# Quasienergy ladder of the parametric oscillator

**Lecturer:** A particle of mass $m$ moves on the whole line under

$$H(t)=\frac{p^2}{2m}+\frac12 m\,w^2(t)\,x^2,\qquad w^2(t+T)=w^2(t),\qquad T=\frac{2\pi}{\Omega}.$$

Here $[x,p]=i\hbar$, and $w^2(t)$ is real and continuous and may have either sign. Let $U(t)$ be the propagator from time $0$ to time $t$. By a *Floquet mode* I mean a normalisable solution of the Schrödinger equation with $\psi(t+T)=e^{-i\varepsilon T/\hbar}\psi(t)$. This defines its *quasienergy* $\varepsilon$ modulo $\hbar\Omega$.

## Problem 1. The classical exponent

*Classify the solutions of*

$$\ddot\xi+w^2(t)\,\xi=0\tag{1}$$

*by their behaviour over one period, and assign a frequency $\nu$ to the stable case.*

### Solution

**Student:** Why start from a classical equation when the unknowns are quantum states?

**Lecturer:** The Heisenberg equations $\dot x=p/m$ and $\dot p=-mw^2x$ are linear, so the position operator itself obeys (1). Let $M$ be the real matrix that carries $(\xi,\dot\xi)$ from $0$ to $T$. The Wronskian of two solutions is constant, so $\det M=1$, and the eigenvalues of $M$, called multipliers, satisfy

$$\lambda^2-(\operatorname{tr}M)\,\lambda+1=0.$$

In a *stable zone*, $|\operatorname{tr}M|<2$, they are distinct complex conjugates of modulus one. In an *unstable tongue*, $|\operatorname{tr}M|>2$, they are real, $\lambda$ and $1/\lambda$ with $|\lambda|>1$. We assume throughout that one of these strict inequalities holds.

In a stable zone take a solution with $\xi(t+T)=\lambda\xi(t)$. Its conjugate belongs to $\lambda^*\ne\lambda$, so the two are independent and their Wronskian is imaginary and nonzero. By rescaling, and exchanging $\xi$ with $\xi^*$ if necessary, we arrange

$$\xi^*\dot\xi-\xi\dot\xi^*=2i.\tag{2}$$

Then $\xi$ has no zeros, and we may write $\xi=\rho e^{i\theta}$ with $\rho>0$ and $\theta$ continuous. Equation (2) becomes $\dot\theta=1/\rho^2$. Since $|\lambda|=1$, the modulus $\rho$ is periodic, and therefore

$$\theta(t+T)=\theta(t)+\nu T,\qquad \nu=\frac1T\int_0^T\frac{dt}{\rho^2(t)}.\tag{3}$$

This $\nu$ is the classical Floquet exponent.

**Student:** But the multipliers are $e^{\pm i\nu T}$. They fix neither the sign of $\nu$ nor the multiple of $\Omega$ in it.

**Lecturer:** Condition (2) fixes the sign, and the integral in (3) counts the full turns of $\xi$ about the origin. For a constant frequency $w_0>0$, the solution $\xi=e^{iw_0t}/\sqrt{w_0}$ gives $\nu=w_0$ whatever period you assign.

## Problem 2. A conserved lowering operator

*Find an operator linear in $x$ and $p$ that maps solutions of the Schrödinger equation to solutions and obeys the commutation rule of a lowering operator.*

### Solution

**Student:** I would take $b=(mwx+ip)/\sqrt{2m\hbar w}$ with the instantaneous frequency.

**Lecturer:** That needs $w^2>0$, and its explicit time derivative $\partial_tb=(\dot w/2w)\,b^\dagger$ mixes lowering with raising. Put the classical solution into the coefficients instead:

$$A(t)=\frac{i}{\sqrt{2\hbar m}}\left(\xi p-m\dot\xi x\right).\tag{4}$$

With $(i/\hbar)[H,x]=p/m$ and $(i/\hbar)[H,p]=-mw^2x$ we get

$$\partial_tA+\frac i\hbar[H,A]=\frac{i}{\sqrt{2\hbar m}}\left(\dot\xi p-m\ddot\xi x-mw^2\xi x-\dot\xi p\right)=0$$

by (1). Hence $A(t)U(t)=U(t)A(0)$, so $A$ maps solutions to solutions, and so does $A^\dagger$.

**Student:** That works for any solution of (1), even a real one. Where does (2) come in?

**Lecturer:** It sets the commutator:

$$[A,A^\dagger]=-\frac i2\left(\xi^*\dot\xi-\xi\dot\xi^*\right)=1.$$

It also lets us invert (4):

$$x=\sqrt{\frac{\hbar}{2m}}\left(\xi^*A+\xi A^\dagger\right),\qquad p=\sqrt{\frac{\hbar m}{2}}\left(\dot\xi^*A+\dot\xi A^\dagger\right).\tag{5}$$

## Problem 3. The Gaussian–Hermite states

*Construct a complete orthonormal set of solutions from $A$ and $A^\dagger$, and find their second moments.*

### Solution

**Lecturer:** With $p=-i\hbar\,\partial_x$, the condition $A\psi_0=0$ integrates to

$$\psi_0=N(t)\exp\!\left(\frac{img\,x^2}{2\hbar}\right),\qquad g=\frac{\dot\xi}{\xi}=\frac{\dot\rho}{\rho}+\frac{i}{\rho^2}.$$

The imaginary part of $g$ is positive, so $\psi_0$ is normalisable.

**Student:** That condition leaves the phase of $N(t)$ free, and a quasienergy is a phase. You have determined nothing about it yet.

**Lecturer:** The Schrödinger equation determines it. Its terms in $x^2$ give $\dot g+g^2+w^2=0$, which is (1) again. Its terms without $x$ give $\dot N/N=-g/2$, so $N\propto\rho^{-1/2}e^{-i\theta/2}$.

For the higher states define $y=\sqrt{m/\hbar}\,x/\rho$ and $\chi=\exp(im\dot\rho x^2/2\hbar\rho)$. For any differentiable function $F$, the adjoint of (4) gives

$$A^\dagger\,\chi F(y)=e^{-i\theta}\,\chi\,\frac{y-\partial_y}{\sqrt2}F(y).$$

The Hermite polynomials obey $(y-\partial_y)H_ne^{-y^2/2}=H_{n+1}e^{-y^2/2}$. The solutions $\psi_n=(A^\dagger)^n\psi_0/\sqrt{n!}$ are therefore

$$\psi_n=\left(\frac{m}{\pi\hbar\rho^2}\right)^{1/4}\frac{H_n(y)}{\sqrt{2^nn!}}\exp\!\left[-\frac{y^2}{2}+\frac{im\dot\rho\,x^2}{2\hbar\rho}-i\left(n+\frac12\right)\theta\right].\tag{6}$$

At each instant these are the Hermite functions of $y$ multiplied by factors of modulus one, so they form an orthonormal basis. Inserting (5) and using $A^\dagger A\,\psi_n=n\psi_n$ gives

$$\langle x^2\rangle_n=\frac{\hbar}{m}\left(n+\frac12\right)\rho^2,\qquad \langle p^2\rangle_n=m\hbar\left(n+\frac12\right)|\dot\xi|^2.\tag{7}$$

The derivation of (6) and (7) used (1) and (2), and made no use of the periodicity of $\rho$.

## Problem 4. The ladder

*Find all quasienergies in a stable zone.*

### Solution

**Lecturer:** Build (6) from the Floquet solution of Problem 1. After one period $\rho$ and $\dot\rho$ return to their values, while $\theta$ has gained $\nu T$. Thus $\psi_n(t+T)=e^{-i(n+1/2)\nu T}\psi_n(t)$, and

$$\boxed{\varepsilon_n=\hbar\nu\left(n+\tfrac12\right)\pmod{\hbar\Omega},\qquad n=0,1,2,\dots}\tag{8}$$

The $\psi_n(0)$ form a basis, so $U(T)$ has no further eigenvalues. No step required the modulation to be weak or slow.

**Student:** If everything is modulo $\hbar\Omega$, your care over the multiple of $\Omega$ in $\nu$ was wasted.

**Lecturer:** Replace $\nu$ by $\nu+\Omega$ in (8). Each level moves by $(n+\tfrac12)\hbar\Omega$, which is $\hbar\Omega/2$ modulo $\hbar\Omega$. That would reverse the sign of $U(T)$. The factor $e^{-i\theta/2}$ in $\psi_0$ distinguishes an even number of turns from an odd one, and (3) supplies that information.

**Student:** Then is $\varepsilon_n$ the energy of the state?

**Lecturer:** The mean energy follows from (7):

$$\langle H\rangle_n=\frac\hbar2\left(n+\frac12\right)\left(|\dot\xi|^2+w^2|\xi|^2\right).$$

It is periodic, and it changes at the rate $\tfrac12m\langle x^2\rangle_n\,d(w^2)/dt$. The quasienergy is a constant that measures the phase gained per period. Because $\langle H\rangle_n$ is periodic, the drive does no net work on a Floquet mode over a cycle.

## Problem 5. Inside a tongue

*Show that no Floquet mode exists when $|\operatorname{tr}M|>2$.*

### Solution

**Student:** I don't believe it. Inside a tongue I can still choose initial values that satisfy (2), and then (6) gives normalisable solutions.

**Lecturer:** It does, but such a $\xi$ contains the growing solution, so $\rho$ is unbounded and those states do not repeat. The solutions that do reproduce themselves can be chosen real. For them $g$ is real, and the Gaussian has a modulus independent of $x$, which cannot be normalised.

**Student:** That rules out your Gaussians. Some other wavefunction might still repeat, perhaps one with infinite variance.

**Lecturer:** Then we argue with probabilities instead of moments. Take the real solution with $f(t+T)=\lambda f(t)$ and $|\lambda|>1$, and form the self-adjoint operator $B(t)=fp-m\dot fx$. It is conserved by the calculation of Problem 2, and $B(T)=\lambda B(0)$. Consequently

$$U^\dagger(T)\,B(0)\,U(T)=\frac{B(0)}{\lambda}.$$

Suppose a Floquet mode exists, and let $P(s)$ be the probability of finding $|B(0)|\le s$ in it at $t=0$. One period later that probability is $P(|\lambda|s)$. The state has merely gained a phase, so $P(|\lambda|s)=P(s)$, and by iteration

$$P(s)=P\!\left(s/|\lambda|^k\right)\qquad\text{for every positive integer }k.$$

A nonzero real combination of $x$ and $p$ is unitarily equivalent to a multiple of $x$, so its distribution has a density. The right side therefore tends to zero as $k\to\infty$. Thus $P(s)=0$ for every finite $s$, whereas normalisation requires $P(s)\to1$ as $s\to\infty$. No normalisable mode exists.

## Problem 6. Sinusoidal modulation

*For $w^2=\tfrac14\Omega^2(a-2q\cos\Omega t)$ with $q\ge0$, find $\nu$ at small $q$ for $0<a<1$, and locate the tongue near $a=1$.*

### Solution

**Lecturer:** With $\tau=\Omega t/2$, equation (1) becomes the Mathieu equation

$$\frac{d^2\xi}{d\tau^2}+(a-2q\cos2\tau)\,\xi=0.$$

Insert the Floquet form $\xi\propto\sum_kc_ke^{i(\beta+2k)\tau}$, for which

$$\nu=\frac{\beta\Omega}{2},\qquad \lambda=e^{i\pi\beta}.$$

Comparing harmonics gives

$$D_kc_k=q\,(c_{k-1}+c_{k+1}),\qquad D_k=a-(\beta+2k)^2.\tag{9}$$

At $q=0$, equation (3) gives $\beta=\sqrt a$, and we follow that branch continuously. Set $c_0=1$. To first order in $q$,

$$c_{\pm1}=-\frac{q}{4\,(1\pm\sqrt a)}.$$

The equation for $k=0$ reads $a-\beta^2=q(c_1+c_{-1})$. At fixed $a$ it yields

$$\beta^2=a+\frac{q^2}{2(1-a)}+O(q^4).\tag{10}$$

Odd powers are absent because reversing the sign of $q$ amounts to shifting time by $T/2$. If in addition $a\ll1$, then

$$\beta\approx\sqrt{a+\frac{q^2}{2}},\qquad \varepsilon_n\approx\frac{\hbar\Omega}{2}\sqrt{a+\frac{q^2}{2}}\left(n+\frac12\right).\tag{11}$$

**Student:** Equation (10) diverges at $a=1$, where (11) shows nothing special. Neither can be right there.

**Lecturer:** Neither applies, because at $a=1$ and $q=0$ both $D_0$ and $D_{-1}$ vanish, so $c_{-1}$ is as large as $c_0$. Put $\beta=1+\delta$, with $\delta$ and $a-1$ of order $q$, and keep those two coefficients. Their determinant vanishes when

$$(a-1-2\delta)(a-1+2\delta)=q^2,\qquad\text{so}\qquad\delta^2=\frac{(a-1)^2-q^2}{4}.$$

To leading order, $\delta$ is imaginary for $|a-1|<q$. The multipliers $-e^{\pm\pi|\delta|}$ are then real, so this interval is a tongue. The growing solution has an envelope $e^{\gamma t}$ with

$$\gamma=\frac{\Omega}{4}\sqrt{q^2-(a-1)^2}.\tag{12}$$

## Problem 7. Rubidium in a rapidly modulated dipole trap

*Model $^{87}\mathrm{Rb}$ atoms of mass 86.909 amu as independent particles moving along one transverse axis of a Gaussian beam. Leave out gravity and photon scattering, and take a potential proportional to the intensity:*

$$V(x,t)=-V_0\,(1-\eta\cos\Omega t)\,e^{-2x^2/W^2}.$$

*Assume a depth $V_0/k_B$ of 0.1 mK and a waist $W$ of 30 μm, and expand $V$ to order $x^2$. Find the ladder and the width of the lowest mode of this model for a drive frequency $\Omega/2\pi$ of 5 kHz and a modulation depth $\eta$ of 0.8.*

### Solution

**Lecturer:** The term independent of $x$ gives all states a common phase. It shifts every quasienergy by $-V_0$, and we measure from that value. The quadratic term gives

$$w^2=w_0^2\,(1-\eta\cos\Omega t),\qquad w_0^2=\frac{4V_0}{mW^2},\qquad a=\frac{4w_0^2}{\Omega^2},\qquad q=\frac{\eta a}{2}.$$

Thus $w_0/2\pi$ is 1037.8 Hz, $a$ is 0.1723, and $q$ is 0.0689.

**Student:** The modulation averages to zero, so I expect the spacing to remain $\hbar w_0$. If there is a shift, why should I trust an expansion for it?

**Lecturer:** The modulation creates the sidebands $c_{\pm1}$, and its product with them has a nonzero average, which is the $q^2$ term in (10). To check the expansion, solve (9) with $|k|\le2$. Elimination gives

$$c_{\pm2}=\frac{q\,c_{\pm1}}{D_{\pm2}},\qquad c_{\pm1}=\frac{q}{D_{\pm1}-q^2/D_{\pm2}},$$

and we find the root of $a-\beta^2=q(c_1+c_{-1})$ numerically.

| Method | $\beta$ | $\nu/2\pi$ (Hz) | $(\nu-w_0)/2\pi$ (Hz) |
|---|---|---|---|
| Equation (11) | 0.41797 | 1044.9 | 7.13 |
| Equation (10) | 0.41856 | 1046.4 | 8.61 |
| Numerical root | 0.41857 | 1046.4 | 8.63 |

The root is real and lies between $0$ and $1$, so the trap is in a stable zone and (8) applies. The lowest rung $\varepsilon_0/2\pi\hbar$ lies at 523.2 Hz, and the rungs are 1046.4 Hz apart. Equation (10) reproduces the numerical shift to within one percent. Equation (11), which drops the factor $1/(1-a)$, falls short of that shift by 17 percent.

The plot below follows the shift $(\nu-w_0)/2\pi$ from all three methods as the drive frequency varies, with $\eta$ held at 0.8 and $w_0/2\pi$ at 1037.8 Hz. Under fast modulation the shift is small, and (10) is hard to tell from the numerical root, while (11) lies below both. As $\Omega$ is lowered towards the tongue around $2w_0$, the shift rises steeply and (10) also falls short, because $c_{-1}$ is no longer small.

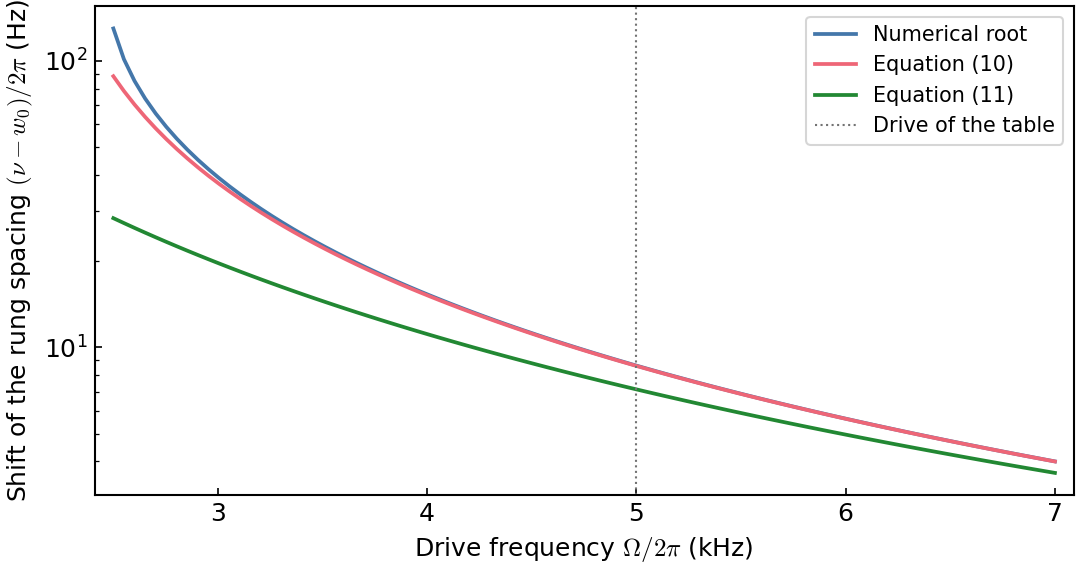

For the width, average (2) over a period to fix the normalisation of $\xi$. With (7), the lowest mode has the root-mean-square width $\sigma$ given by

$$\sigma^2(t)=\frac{\hbar}{2m}\,\frac{\left|\sum_kc_ke^{ik\Omega t}\right|^2}{\sum_k(\nu+k\Omega)\,c_k^2}.$$

This makes $\sigma$ equal to 226 nm at $t=0$ and 246 nm at $t=T/2$. The unmodulated ground state has the width $\sqrt{\hbar/2mw_0}$, which is 237 nm.

**Student:** The intensity peaks at $T/2$. You have the cloud wider when the trap is tighter, so a sign must be wrong.

**Lecturer:** The sign follows from $D_{\pm1}<0$. For $a<1$ both sideband frequencies $|w_0\pm\Omega|$ exceed $w_0$, and an oscillator driven above its own frequency moves opposite to the force. To first order in $q$,

$$\sigma(t)\propto1-\frac{q}{2(1-a)}\cos\Omega t,$$

which is largest at $T/2$.

**Student:** And the Gaussian beam is not a parabola.

**Lecturer:** The quadratic potential is a premise of the ladder. The quartic term of $V$ has $x^2/W^2$ times the magnitude of the quadratic term. At $x=\sigma(T/2)$ this ratio is 6.7 × 10⁻⁵, and by (7) it is $2n+1$ times larger at the width of mode $n$. Our expansion of the potential thus presupposes $(2n+1)\sigma^2\ll W^2$.

## Problem 8. The same trap at parametric resonance

*Reduce $\eta$ to 0.1. Working to leading order in $\eta$, find the drive frequencies near $2w_0$ for which the ladder is absent. Then follow an atom that starts in the unmodulated ground state and is driven at $\Omega=2w_0$.*

### Solution

**Lecturer:** Near $\Omega=2w_0$ we have $a-1\approx-(\Omega-2w_0)/w_0$ and $q\approx\eta/2$. The tongue $|a-1|<q$ becomes

$$|\Omega-2w_0|<\frac{\eta w_0}{2}.$$

In terms of $\Omega/2\pi$, it is centred on 2076 Hz and has a full width of 104 Hz. At the centre, (12) gives $\gamma=\eta w_0/4$, which is 163 s⁻¹.

**Student:** By Problem 5 there are no Floquet modes to expand in. What describes the atom now?

**Lecturer:** The Gaussian $\psi_0$ of (6) still does, with the initial values $\xi(0)=w_0^{-1/2}$ and $\dot\xi(0)=iw_0^{1/2}$, which satisfy (2). Write

$$\xi=w_0^{-1/2}\left(u\,e^{iw_0t}+v\,e^{-iw_0t}\right),$$

where $u$ and $v$ vary on the time scale $1/\gamma$. The resonant terms of (1) give $\dot u=-i\gamma v$ and $\dot v=i\gamma u$, so $u=\cosh\gamma t$ and $v=i\sinh\gamma t$. By (7), the mean of the unmodulated Hamiltonian $H_0$ is

$$\langle H_0\rangle=\frac\hbar4\left(|\dot\xi|^2+w_0^2|\xi|^2\right)=\frac{\hbar w_0}{2}\cosh2\gamma t,$$

to leading order in $\eta$ at fixed $\gamma t$. Writing this as $\hbar w_0(\bar n+\tfrac12)$ gives a mean excitation number $\bar n=\sinh^2\gamma t$. In the model trap the rubidium atom has gained one quantum on average after 5.41 ms, and for $\gamma t\gg1$ its energy doubles every $\ln2/(2\gamma)$, that is, every 2.13 ms.